# Appendix: Lower bounds from the variational 2-RDM method

## 1. Premises and conventions

Consider $N\ge 2$ nonrelativistic electrons in the field of a fixed point nucleus of charge $Z$. In atomic units, with energies in hartree ($E_\mathrm{h}$), the Hamiltonian is

$$H=\sum_{\mu=1}^{N}h_\mu+\sum_{\mu<\nu}\frac1{r_{\mu\nu}},\qquad h=-\tfrac12\nabla^2-\frac Zr. \tag{1}$$

Sections 2 to 5 hold for any real symmetric one-electron operator $h$. They are set in a basis of $M\ge N$ orthonormal spin orbitals, each a real spatial function with square-integrable gradient times a spin function $\alpha$ or $\beta$. The creation and annihilation operators obey

$$a_ia_j^\dagger+a_j^\dagger a_i=\delta_{ij},\qquad a_ia_j+a_ja_i=0, \tag{2}$$

and $\hat n_i=a_i^\dagger a_i$. The full configuration interaction energy $E_\mathrm{FCI}$ is the lowest eigenvalue of $H$ in the space of all $N$-electron determinants of this basis.

The matrix of $H$ is real, so its eigenvectors can be chosen real. A *state* is a real symmetric positive semidefinite matrix $\Gamma$ of unit trace on the determinant space. This includes pure states and mixtures, and expectation values are $\langle A\rangle=\operatorname{Tr}(\Gamma A)$. The Rayleigh–Ritz principle reads

$$E_\mathrm{FCI}=\min_\Gamma\,\langle H\rangle. \tag{3}$$

The notation $A\succeq0$ means that the symmetric matrix $A$ has no negative eigenvalue.

## 2. The energy as a linear function of the 2-RDM

Each electron belongs to $N-1$ of the $N_2=N(N-1)/2$ pairs, so that $\sum_{\mu<\nu}(h_\mu+h_\nu)=(N-1)\sum_\mu h_\mu$. The Hamiltonian is therefore a sum of identical pair operators:

$$H=\sum_{\mu<\nu}K(\mu,\nu),\qquad K(1,2)=\frac{h_1+h_2}{N-1}+\frac1{r_{12}}. \tag{4}$$

The operator $K$ is the reduced Hamiltonian. Let $K_{ij,kl}$ be its matrix in the *pair space*, spanned by the normalised determinants $a_i^\dagger a_j^\dagger|0\rangle$ with $i<j$. On $N$-electron states the second-quantised form of (4) is

$$H=\sum_{i<j}\sum_{k<l}K_{ij,kl}\,a_i^\dagger a_j^\dagger a_la_k. \tag{5}$$

Define the two-electron reduced density matrix (2-RDM) and the one-electron reduced density matrix by

$$D_{ij,kl}=\langle a_i^\dagger a_j^\dagger a_la_k\rangle,\qquad \gamma_{ik}=\langle a_i^\dagger a_k\rangle. \tag{6}$$

Both are real and symmetric. By (2), $D$ changes sign when $i$ and $j$, or $k$ and $l$, are exchanged, so its elements in the pair space determine all the others. Traces involving $D$ are taken in the pair space. The expectation value of (5) is then

$$\langle H\rangle=\operatorname{Tr}(KD). \tag{7}$$

In the sum $\sum_j a_i^\dagger a_j^\dagger a_ja_k$ the number operator $\sum_j\hat n_j$ acts after one electron has been removed, and gives $N-1$. Hence

$$\gamma_{ik}=\frac1{N-1}\sum_jD_{ij,kj}. \tag{8}$$

Setting $k=i$, summing over $i$ and using $\operatorname{Tr}\gamma=N$ gives $\sum_{i,j}D_{ij,ij}=N(N-1)$. This sum counts each pair twice, so

$$\operatorname{Tr}D=N_2. \tag{9}$$

A matrix $D$ is called *$N$-representable* if it arises through (6) from some state. Denote the set of these matrices by $\mathcal R$. Every state yields a member of $\mathcal R$ with the same energy, and every member of $\mathcal R$ comes from a state. Equations (3) and (7) thus give

$$E_\mathrm{FCI}=\min_{D\in\mathcal R}\operatorname{Tr}(KD). \tag{10}$$

## 3. Necessary conditions for representability

For any operator $A$ and any state, $\langle A^\dagger A\rangle\ge0$, because it is a weighted sum of squared norms with nonnegative weights. Take $A=\sum_bc_bC_b$, with real coefficients $c_b$ and a fixed list of products $C_b$ of creation and annihilation operators. Then $\sum_{a,b}c_ac_b\langle C_a^\dagger C_b\rangle\ge0$ for every choice of coefficients, so the matrix $\langle C_a^\dagger C_b\rangle$ is positive semidefinite. Each list for which this matrix can be expressed through $D$ gives a necessary condition for representability.

### The P condition

The operators $C_{kl}=a_la_k$ remove two electrons. Their matrix is $D$ itself:

$$D\succeq0. \tag{11}$$

### The Q condition

The operators $C_{kl}=a_l^\dagger a_k^\dagger$ add two electrons and give $Q_{ij,kl}=\langle a_ia_ja_l^\dagger a_k^\dagger\rangle$. Applying (2) to the middle pair, and then to the resulting pairs, gives

$$a_ia_ja_l^\dagger a_k^\dagger=\delta_{jl}(\delta_{ik}-a_k^\dagger a_i)-(\delta_{il}-a_l^\dagger a_i)(\delta_{jk}-a_k^\dagger a_j).$$

The remaining product of four operators is $a_l^\dagger a_ia_k^\dagger a_j=\delta_{ik}a_l^\dagger a_j-a_k^\dagger a_l^\dagger a_ja_i$. Taking expectation values and using the symmetry of $\gamma$ and $D$, we obtain

$$\begin{aligned}Q_{ij,kl}={}&\delta_{ik}\delta_{jl}-\delta_{il}\delta_{jk}-\delta_{jl}\gamma_{ik}-\delta_{ik}\gamma_{jl}\\&+\delta_{il}\gamma_{jk}+\delta_{jk}\gamma_{il}+D_{ij,kl},\qquad Q\succeq0.\end{aligned} \tag{12}$$

For $i<j$ the diagonal element is $1-\gamma_{ii}-\gamma_{jj}+D_{ij,ij}$. Each spin orbital occurs in $M-1$ pairs, so the trace in the pair space is

$$\operatorname{Tr}Q=\frac{M(M-1)}2-(M-1)N+N_2=\frac{(M-N)(M-N-1)}2. \tag{13}$$

### The G condition

The operators $C_{kl}=a_l^\dagger a_k$, with all $M^2$ ordered pairs of indices, move one electron. They give $G_{ij,kl}=\langle a_i^\dagger a_ja_l^\dagger a_k\rangle$, and one use of (2) yields

$$G_{ij,kl}=\delta_{jl}\gamma_{ik}-D_{il,kj},\qquad G\succeq0. \tag{14}$$

### The T conditions

If each $C_b$ is a product of three operators, $C_a^\dagger C_b$ contains six. Consider instead the matrix

$$T_{ab}=\langle C_a^\dagger C_b+C_bC_a^\dagger\rangle. \tag{15}$$

Its quadratic form is $\langle A^\dagger A\rangle+\langle AA^\dagger\rangle\ge0$, so $T\succeq0$.

Bring both products in (15) into normal order by means of (2). The terms without a Kronecker delta contain the same six operators. Moving one group of three past the other takes nine transpositions, so these two terms have opposite signs and cancel. Each surviving term has at most four operators. If all $C_b$ in the list change the electron number by the same amount, each such term has equally many creators and annihilators, and its expectation value is a constant, an element of $\gamma$ or an element of $D$.

The lists $a_ka_ja_i$ and $a_k^\dagger a_ja_i$, which lower the electron number by three and by one respectively, define in this way two matrices, $T_1$ and $T_2$, and the conditions

$$T_1\succeq0,\qquad T_2\succeq0. \tag{16}$$

For distinct $i,j,k$ the cancellation is explicit in the diagonal elements. That of $T_1$ is the expectation value of

$$\hat n_i\hat n_j\hat n_k+(1-\hat n_i)(1-\hat n_j)(1-\hat n_k)=1-\hat n_i-\hat n_j-\hat n_k+\hat n_i\hat n_j+\hat n_i\hat n_k+\hat n_j\hat n_k,$$

and that of $T_2$ is the expectation value of

$$\hat n_i\hat n_j(1-\hat n_k)+(1-\hat n_i)(1-\hat n_j)\hat n_k=\hat n_k+\hat n_i\hat n_j-\hat n_i\hat n_k-\hat n_j\hat n_k,$$

where $\langle\hat n_i\hat n_j\rangle=D_{ij,ij}$.

## 4. The chain of lower bounds

Now let $D$ be a *trial matrix*: any real symmetric matrix on the pair space with trace $N_2$, extended to all indices by antisymmetry. Define $\gamma$ by (8), and define $Q$, $G$, $T_1$ and $T_2$ by their normal-ordered expressions. All of these are affine functions of $D$, and no state is needed to evaluate them. Introduce three sets of trial matrices:

- $\mathcal S_P$, whose members satisfy (11);
- $\mathcal S_{PQG}$, whose members satisfy (11), (12) and (14);
- $\mathcal S_{PQGT}$, whose members satisfy (16) as well.

Each set is obtained from the preceding one by adding conditions, and Section 3 shows that a representable matrix satisfies all of them. Therefore

$$\mathcal S_P\supseteq\mathcal S_{PQG}\supseteq\mathcal S_{PQGT}\supseteq\mathcal R. \tag{17}$$

For each label $X$ define

$$E_X=\min_{D\in\mathcal S_X}\operatorname{Tr}(KD). \tag{18}$$

These minima exist. The sets are nonempty because they contain $\mathcal R$. They are bounded because (9) and (11) confine the eigenvalues of $D$ to the interval $[0,N_2]$. They are closed because a limit of positive semidefinite matrices is positive semidefinite. A continuous function attains its minimum on such a set in a finite-dimensional space.

A minimiser over a smaller set belongs to every larger set, so the minimum over the larger set cannot be higher. Equations (10) and (17) give

$$\boxed{E_P\le E_{PQG}\le E_{PQGT}\le E_\mathrm{FCI}.} \tag{19}$$

Problem (18) minimises a linear function under the requirement that affine matrix functions be positive semidefinite. The sets are consequently convex, and every local minimum is global. The bounds in (19) refer to the minima: an arbitrary member of $\mathcal S_X$ gives a value at or above $E_X$.

## 5. Solution in special cases

### P and the trace alone

Let $\kappa_0\le\kappa_1\le\dots$ be the eigenvalues of $K$ in the pair space, with orthonormal eigenvectors $g_0,g_1,\dots$ For $D\in\mathcal S_P$ the numbers $d_m=g_m^{\mathsf T}Dg_m$ are nonnegative and add up to $N_2$. Hence

$$\operatorname{Tr}(KD)=\sum_m\kappa_md_m=N_2\kappa_0+\sum_m(\kappa_m-\kappa_0)d_m\ge N_2\kappa_0.$$

The matrix $D=N_2\,g_0g_0^{\mathsf T}$ belongs to $\mathcal S_P$ and attains this value, so

$$\boxed{E_P=\frac{N(N-1)}2\,\kappa_0.} \tag{20}$$

If $\kappa_0$ is nondegenerate, equality requires $d_m=0$ for all $m\ge1$. A positive semidefinite matrix with a zero diagonal element vanishes in that row and column, so the minimiser is then unique. Writing $g_{ij}=-g_{ji}$ for the components of $g_0$, its one-electron matrix follows from (8):

$$\gamma_{ik}=\frac N2\sum_jg_{ij}g_{kj}. \tag{21}$$

For $N=2$ we have $K=H$ and $N_2=1$, and the pair space is the full determinant space. Then $E_P=\kappa_0=E_\mathrm{FCI}$, and all four energies in (19) coincide.

### The G condition implies the Pauli bound

Under a real orthogonal change of spin orbitals, $D$ and $\gamma$ transform as tensors and the Kronecker deltas are unchanged. The matrices $Q$ and $G$ undergo orthogonal similarity transformations, which preserve their eigenvalues. We may therefore work with the natural spin orbitals, in which $\gamma$ is diagonal with occupation numbers $n_i$.

Equation (14) gives $G_{ii,kk}=\delta_{ik}n_i+D_{ik,ik}$. With (8) it follows that

$$G_{ii,ii}=n_i,\qquad\sum_kG_{ii,kk}=Nn_i,\qquad\sum_{j,k}G_{jj,kk}=N^2.$$

Fix $i$, and take the vector $x$ with components $x_{kl}=\delta_{kl}(\delta_{ki}-n_i/N)$. Then

$$x^{\mathsf T}Gx=n_i-2n_i^2+n_i^2=n_i(1-n_i). \tag{22}$$

Thus $G\succeq0$ forces $0\le n_i\le1$.

### A basis with one hole

Let $M=N+1$ and $D\in\mathcal S_{PQG}$. By (13) the trace of $Q$ vanishes, and since $Q\succeq0$, the whole matrix vanishes. Equation (12) then determines $D$ from $\gamma$.

By (22) the numbers $w_i=1-n_i$ are nonnegative, and their sum is $M-N=1$. Form the mixture in which the determinant lacking natural spin orbital $i$ has weight $w_i$. Its one-electron matrix is diagonal with elements $1-w_i=n_i$, and so equals $\gamma$. Its $Q$ matrix vanishes by the same trace argument, so its 2-RDM equals $D$. Every member of $\mathcal S_{PQG}$ is therefore representable, and

$$E_{PQG}=E_{PQGT}=E_\mathrm{FCI}\qquad(M=N+1). \tag{23}$$

## 6. The P bound for an atom

### Scaling

Substitute $\mathbf r=\mathbf s/Z$ in (4). Then $h=Z^2(-\tfrac12\nabla_s^2-1/s)$ and $1/r_{12}=Z/s_{12}$, so that

$$K=\frac{Z^2}{N-1}\,\mathcal H_\lambda,\qquad\lambda=\frac{N-1}Z, \tag{24}$$

with the scaled two-electron Hamiltonian

$$\mathcal H_\lambda=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac1{s_1}-\frac1{s_2}+\frac\lambda{s_{12}}. \tag{25}$$

Let $\varepsilon_M(\lambda)$ be its lowest eigenvalue in the pair space of the scaled basis. Then $\kappa_0=Z^2\varepsilon_M/(N-1)$, and (20) becomes

$$\boxed{E_P=\frac N2\,Z^2\,\varepsilon_M\!\left(\frac{N-1}Z\right).} \tag{26}$$

### Removal of the basis

Let $E_0$ and $\varepsilon(\lambda)$ be the infima of the expectation values of $H$ and $\mathcal H_\lambda$ over all normalised antisymmetric functions of space and spin with square-integrable gradient. Both are finite, because the hydrogenic operator is bounded below and the repulsion is nonnegative.

With the coordinates of the other $N-2$ electrons held fixed, an antisymmetric $N$-electron function is an antisymmetric function of electrons $\mu$ and $\nu$. Apply the definition of $\varepsilon$ to this function and integrate over the other coordinates. This gives $\langle K(\mu,\nu)\rangle\ge Z^2\varepsilon/(N-1)$, and the sum over pairs gives

$$E_P^\infty\equiv\frac N2\,Z^2\,\varepsilon(\lambda)\le E_0. \tag{27}$$

Restriction to a finite basis cannot lower an infimum, so

$$E_P^\infty\le E_P,\qquad E_0\le E_\mathrm{FCI}. \tag{28}$$

These inequalities do not order the finite-basis $E_P$ relative to $E_0$. To obtain a number below $E_0$ from (27), we bound $\varepsilon$ from below.

### A lower bound on the two-electron energy

At $\lambda=0$ the hydrogenic levels $-1/(2n^2)$ give a nondegenerate ground state $\Phi$, the $1s^2$ singlet, with energy $-1$. The rest of the spectrum lies at or above $-\tfrac12-\tfrac18=-\tfrac58$. For a normalised antisymmetric function $\psi$, put $W=|\langle\Phi|\psi\rangle|^2$. Then

$$\langle\psi|\mathcal H_0|\psi\rangle\ge-W-\tfrac58(1-W).$$

The Cauchy–Schwarz inequality, applied to $s_{12}^{1/2}\Phi$ and $s_{12}^{-1/2}\psi$, gives

$$W\le\langle\Phi|s_{12}|\Phi\rangle\,\langle\psi|s_{12}^{-1}|\psi\rangle.$$

The angular average of $s_{12}$ is $s_>+s_<^2/(3s_>)$, where $s_>$ and $s_<$ are the larger and the smaller radius. Averaging over one electron with the radial density $4s^2e^{-2s}$ leaves $s+1/s-(\tfrac12+1/s)e^{-2s}$ as a function of the radius of the other. The second average is

$$\langle\Phi|s_{12}|\Phi\rangle=\frac32+1-\frac5{16}=\frac{35}{16}.$$

For $\lambda\ge0$ the two inequalities combine to

$$\langle\psi|\mathcal H_\lambda|\psi\rangle\ge W\left(-1+\frac{16}{35}\lambda\right)-\frac58(1-W).$$

The right side is linear in $W$, which lies between 0 and 1, so its minimum is at an end point:

$$\varepsilon(\lambda)\ge\varepsilon_\mathrm L(\lambda)=\min\left(-1+\frac{16}{35}\lambda,\;-\frac58\right). \tag{29}$$

## 7. Numerical illustration: the lithium atom

Take $N=$ 3 and $Z=$ 3, so that $\lambda=2/3$. As the basis choose the hydrogenic $1s$ and $2s$ orbitals of the bare nucleus, each with both spins, so that $M=4$. In scaled coordinates their energies are $-\tfrac12$ and $-\tfrac18$, and their radial functions are

$$R_1=2e^{-s},\qquad R_2=\frac1{\sqrt2}\left(1-\frac s2\right)e^{-s/2}.$$

### Repulsion integrals

The radial density $\rho_{pq}=s^2R_pR_q$ produces a potential $U_{pq}$ that obeys Poisson's equation $(sU_{pq})''=-\rho_{pq}/s$. The product $sU_{pq}$ vanishes at the origin and tends to $\delta_{pq}$ at infinity. The solutions are

$$\begin{aligned}U_{11}&=\frac1s-\left(1+\frac1s\right)e^{-2s},\\U_{12}&=\frac{2\sqrt2}{27}(2+3s)\,e^{-3s/2},\\U_{22}&=\frac1s-\left(\frac1s+\frac34+\frac s4+\frac{s^2}8\right)e^{-s}.\end{aligned}$$

The six distinct scaled repulsion integrals follow by integration over $s$ from 0 to $\infty$.

| Symbol | Integrand | Value |
|---|---|---|
| $J_{11}$ | $\rho_{11}U_{11}$ | 0.62500 |
| $J_{12}$ | $\rho_{22}U_{11}$ | 0.20988 |
| $J_{22}$ | $\rho_{22}U_{22}$ | 0.15039 |
| $L$ | $\rho_{12}U_{12}$ | 0.02195 |
| $u$ | $\rho_{11}U_{12}$ | 0.08936 |
| $v$ | $\rho_{22}U_{12}$ | 0.00858 |

### The P bound in the basis

The pair space has dimension six and splits into one triplet and three singlets. The triplet has the scaled energy $-\tfrac58+\lambda(J_{12}-L)=$ -0.4997. With $\phi_1$ and $\phi_2$ denoting the two spatial orbitals, the singlets have the spatial parts $\phi_1\phi_1$, $(\phi_1\phi_2+\phi_2\phi_1)/\sqrt2$ and $\phi_2\phi_2$. In this order their block of $\mathcal H_\lambda$ is

$$\begin{pmatrix}-1&0&0\\0&-\tfrac58&0\\0&0&-\tfrac14\end{pmatrix}+\lambda\begin{pmatrix}J_{11}&\sqrt2\,u&L\\\sqrt2\,u&J_{12}+L&\sqrt2\,v\\L&\sqrt2\,v&J_{22}\end{pmatrix}.$$

Its eigenvalues are -0.6285, -0.4262 and -0.1489. The first lies below the triplet and is therefore the nondegenerate $\varepsilon_M$. Equation (26) gives $E_P=\tfrac{27}2\varepsilon_M=$ -8.484 $E_\mathrm h$.

The normalised eigenvector has the components $c_1=$ 0.8827, $c_2=$ -0.4696 and $c_3=$ -0.0190. The pair amplitudes $g_{p\alpha,q\beta}$ form the matrix

$$C=\begin{pmatrix}c_1&c_2/\sqrt2\\c_2/\sqrt2&c_3\end{pmatrix},$$

and (21) gives $\gamma=\tfrac32C^2$ for each spin. The natural occupation numbers are 1.475 and 0.025, each occurring twice. The first exceeds 1, and the quadratic form (22) takes the negative value -0.701. The minimiser of the P problem thus violates the G condition and is not representable.

### The higher bounds in the basis

Since $M=N+1$, equation (23) applies, and $E_{PQG}$ and $E_{PQGT}$ follow from the FCI problem. For spin projection $+\tfrac12$ the determinants are $|1s\alpha\;1s\beta\;2s\alpha|$ and $|1s\alpha\;2s\beta\;2s\alpha|$. The Slater–Condon rules give the matrix of $H$ as

$$B=Z^2\begin{pmatrix}-\tfrac98&0\\0&-\tfrac34\end{pmatrix}+Z\begin{pmatrix}J_{11}+2J_{12}-L&u+v\\u+v&J_{22}+2J_{12}-L\end{pmatrix}.$$

The block with projection $-\tfrac12$ has the same eigenvalues, because $H$ is independent of spin. Hence

$$E_\mathrm{FCI}=\frac{B_{11}+B_{22}}2-\sqrt{\frac{(B_{11}-B_{22})^2}4+B_{12}^2},$$

and $E_{PQG}=E_{PQGT}=E_\mathrm{FCI}=$ -7.100 $E_\mathrm h$. In this basis the first inequality of (19) is strict, with a gap of 1.384 $E_\mathrm h$, and the Q and G conditions close the whole gap.

The comparison of $E_P$ with $E_\mathrm{FCI}$ extends to other nuclear charges, and the figure shows both energies divided by $Z^2$ for $N=$ 3 electrons in the hydrogenic $1s$, $2s$ basis of each nucleus. As $Z$ grows the repulsion loses importance, and $E_\mathrm{FCI}/Z^2$ approaches the value $-\tfrac98$ of the configuration $1s^22s$. The P bound tends instead to $-\tfrac32$, as if all three electrons occupied the $1s$ orbital, so the gap persists without repulsion: the P condition alone does not enforce the Pauli bound.

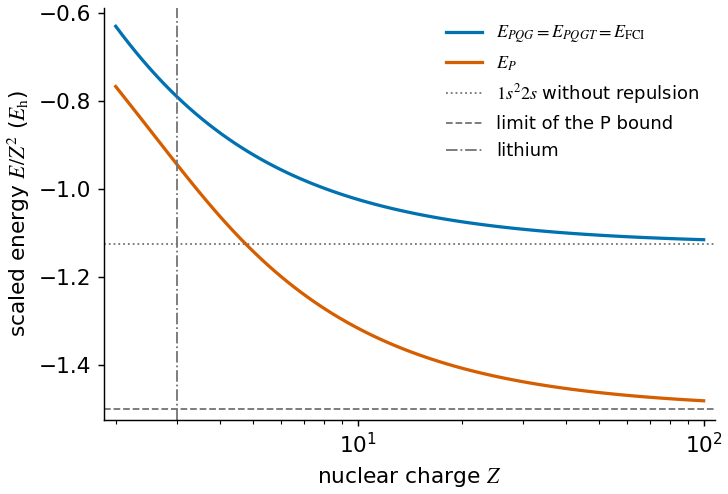

### Bounds without a basis

At $\lambda=2/3$ the first argument of the minimum in (29) is the smaller, and $\varepsilon_\mathrm L=$ -0.6952. Multiplying by $NZ^2/2$ and using (28) places $E_P^\infty$ between -9.386 and -8.484 $E_\mathrm h$. The lower end lies above the value $-\tfrac98Z^2=$ -10.125 $E_\mathrm h$ that results from dropping the repulsion in (1). By (27) and (28), the ground-state energy of the Hamiltonian (1) for lithium satisfies, to the figures shown,

-9.386 $E_\mathrm h\;\le\;E_P^\infty\;\le\;E_0\;\le$ -7.100 $E_\mathrm h$.